# Is the wave function flat across the nucleus?

**Student:** The finite-size shift is supposed to depend on the mean square radius of the nucleus, whatever its shape. What did we assume to get that?

**Lecturer:** Start with the premises. We use the Schrödinger equation in atomic units, with a rigid, infinitely heavy nucleus of charge density $Z\rho(r)$. Here $\rho$ is spherical, non-negative, normalized to one and zero beyond a radius $R$, with $ZR\ll1$. Angle brackets denote averages over $\rho$. The potential energy is $V=-Z/r+Zw$, where

$$w(r)=\frac1r-\int\frac{\rho(r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

By Gauss's law, $w$ vanishes beyond $R$. Since $\nabla^2w=4\pi[\rho-\delta(\mathbf r)]$, Green's theorem gives, for a twice continuously differentiable $f$,

$$\int w\,\nabla^2f\,d^3r=4\pi\,[\langle f\rangle-f(0)].\tag{1}$$

Let $\psi_0$ be a point-nucleus $ns$ state and $\psi$ the state it becomes, both real and normalized. Multiply each Schrödinger equation by the other function, integrate and subtract. The level shift obeys

$$\Delta E\int\psi_0\psi\,d^3r=Z\int\psi_0\,w\,\psi\,d^3r.\tag{2}$$

**Student:** Where does the approximation enter?

**Lecturer:** Here. With the overlap at its unperturbed value of one, we assume that both functions equal $\psi_0(0)$ throughout the nucleus. Taking $f=r^2/6$ and $\psi_0(0)^2=Z^3/(\pi n^3)$ gives

$$\Delta E_0=\frac{2\pi}{3}Z\,\psi_0(0)^2\langle r^2\rangle=\frac{2Z^4}{3n^3}\langle r^2\rangle.\tag{3}$$

A uniform sphere has $\langle r^2\rangle=3R^2/5$, so $\Delta E_0=2Z^4R^2/(5n^3)$. For $l>0$ the electron density starts as $r^{2l}$, and $f=r^{2l+2}$ gives a shift proportional to $R^{2l+2}$.

**Student:** But an $s$ state isn't flat. It has a cusp, $\psi_0=\psi_0(0)(1-Zr+\dots)$. I would put $\psi_0^2\approx\psi_0(0)^2(1-2Zr)$ into (2). With $f=r^3/12$,

$$\int w\,r\,d^3r=\frac\pi3\langle r^3\rangle,\tag{4}$$

so the relative correction is $-Z\langle r^3\rangle/\langle r^2\rangle$. Isn't that the answer?

**Lecturer:** You have kept $\psi=\psi_0$. Spreading the charge removes the singularity that makes the cusp, so $\psi$ changes at the very order you are keeping. Look at $\nabla^2\psi=2(V-E)\psi$. Over a distance $R$, the potential changes $\psi$ by a fraction of order $ZR$, and the energy term by one of order $(ZR)^2$. To first order, then, $\nabla^2\psi=2VC$ with a constant amplitude $C$. Because $\nabla^2|\mathbf r-\mathbf r'|=2/|\mathbf r-\mathbf r'|$, the regular spherical solution is

$$\psi=C\,[1-ZD(r)],\qquad D(r)=\int\rho(r')\,|\mathbf r-\mathbf r'|\,d^3r'.$$

**Student:** You could hide a term of order $ZR$ in $C$, and it would change the result.

**Lecturer:** Matching fixes $C$. For $r>R$, averaging over angles gives $D=r+\langle r^2\rangle/(3r)$, so just outside the nucleus

$$\psi=C\left[1-Zr-\frac{Z\langle r^2\rangle}{3r}\right].$$

Outside, $\psi$ is also the decaying Coulomb solution at an energy shifted by a fraction of order $(ZR)^2$. It therefore differs from $\psi_0$ by $(ZR)^2$ times a function whose strongest singularity is $1/(Zr)$. That accounts for the last term in the bracket. It also leaves $C=\psi_0(0)$, and the overlap equal to one, through first order in $ZR$.

The cusp is rounded off: for a uniform sphere, $\psi$ starts with zero slope, lower than $\psi_0(0)$ by a fraction $\frac34ZR$, and approaches $\psi_0$ from below outside the nucleus. The plot shows the fractional departure of each function from the flat value $\psi_0(0)$, to first order and in units of $ZR$, so the curves hold for every $Z$ and $n$. Inside the nucleus, the gap between $\psi$ and $\psi_0$, which you dropped, is of the same order as the slope term you kept.

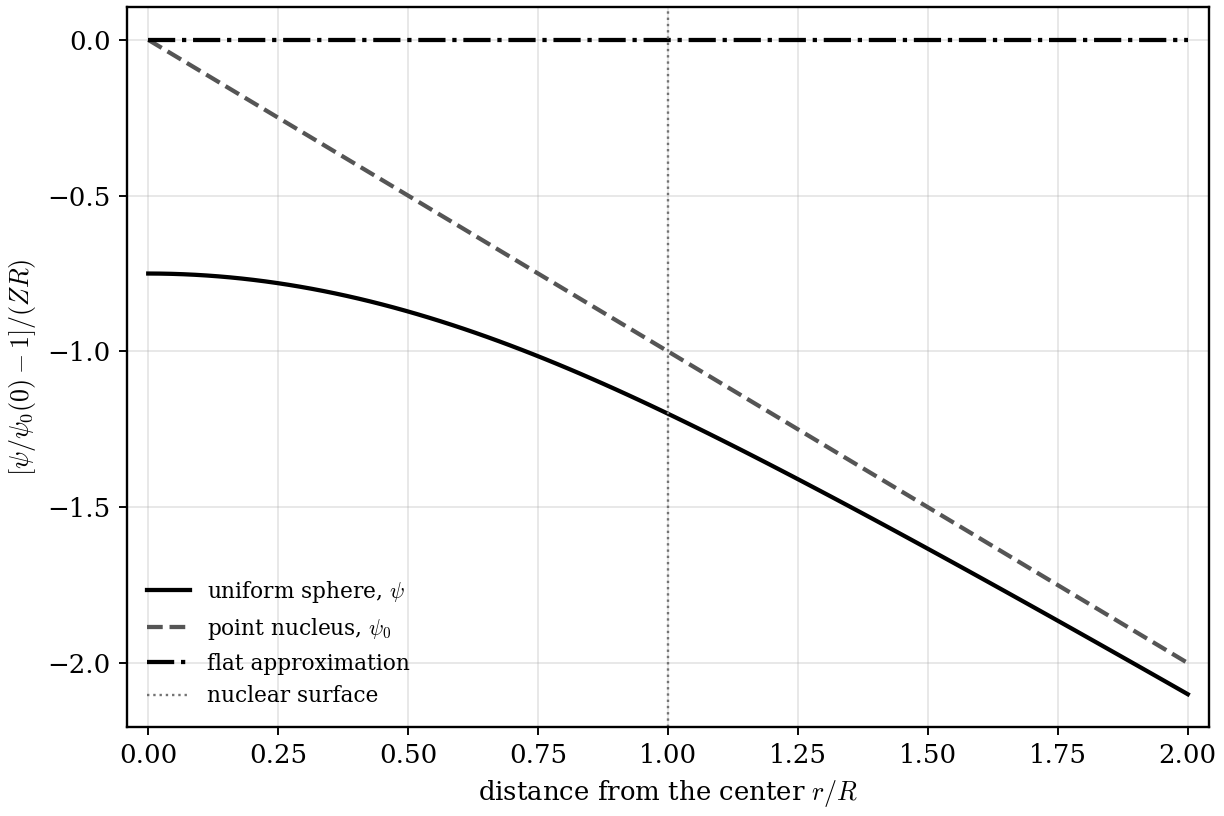

**Student:** Then (2) becomes

$$\Delta E=Z\,\psi_0(0)^2\int w\,[1-Zr-ZD]\,d^3r.$$

How do I integrate $wD$ without choosing a shape?

**Lecturer:** Use (1) with $f=\frac1{12}\int\rho(r')|\mathbf r-\mathbf r'|^3d^3r'$, whose Laplacian is $D$:

$$\int wD\,d^3r=\frac\pi3\left[\langle r^3\rangle_{(2)}-\langle r^3\rangle\right],$$

$$\langle r^3\rangle_{(2)}=\iint\rho(r)\rho(r')\,|\mathbf r-\mathbf r'|^3\,d^3r\,d^3r'.$$

Add (4), and your $\langle r^3\rangle$ cancels. Through relative order $ZR$,

$$\boxed{\Delta E=\frac{2Z^4}{3n^3}\left[\langle r^2\rangle-\frac Z2\langle r^3\rangle_{(2)}\right]}\tag{5}$$

The correction lowers the shift by the same fraction for every $n$.

**Student:** How different is that from mine?

**Lecturer:** In a uniform sphere, the distance $s$ between two points has the probability density

$$P(s)=\frac{3s^2}{R^3}\left(1-\frac{3s}{4R}+\frac{s^3}{16R^3}\right),\qquad 0\le s\le2R,$$

where the bracket is the fractional overlap of two such spheres a distance $s$ apart. Hence $\langle r^3\rangle_{(2)}=32R^3/21$, and the relative correction is $-\frac{80}{63}ZR$. Yours, with $\langle r^3\rangle=R^3/2$, is $-\frac56ZR$, which is $21/32$ of it.

**Student:** I'd like a check that doesn't use your matching argument.

**Lecturer:** Take a sphere with $Z=1$ and $R$ = 0.001 bohr. Equate the logarithmic derivatives of the interior power series and the decaying Coulomb solution at $R$, and solve numerically for the energy. The quantity $(\Delta E/\Delta E_0-1)/R$ comes out as −1.272 for $1s$ and −1.272 for $2s$. Equation (5) predicts −1.270 as $R\to0$, whereas yours predicts −0.833.

**Student:** And how large is this for the $1s$–$2s$ interval of hydrogen?

**Lecturer:** Model the proton as a uniform sphere with an assumed radius of 1 fm. Both levels rise, and $2s$ rises one eighth as much as $1s$, so $\nu=(E_{2s}-E_{1s})/h$ falls. Restoring the Hartree energy $E_h$ and the Bohr radius $a_0$,

$$\delta\nu=-\frac7{20}\,\frac{E_h}{h}\left(\frac R{a_0}\right)^2\left(1-\frac{80}{63}\frac R{a_0}\right).$$

In this model the leading term lowers the interval by 822 kHz. The correction restores 19.7 Hz, a fraction 2.40 × 10⁻⁵ of that. Your estimate would have restored 13.0 Hz.

**Student:** Does the shape matter now?

**Lecturer:** Yes. Put the charge on a thin shell of radius $b=\sqrt{3/5}\,R$, which has the same $\langle r^2\rangle$. Its pair distances follow $P(s)=s/(2b^2)$ up to $2b$, so $\langle r^3\rangle_{(2)}=16b^3/5$. The leading term is unchanged, but the correction becomes 19.3 Hz. Two model nuclei that (3) cannot distinguish thus give intervals that differ by 0.47 Hz.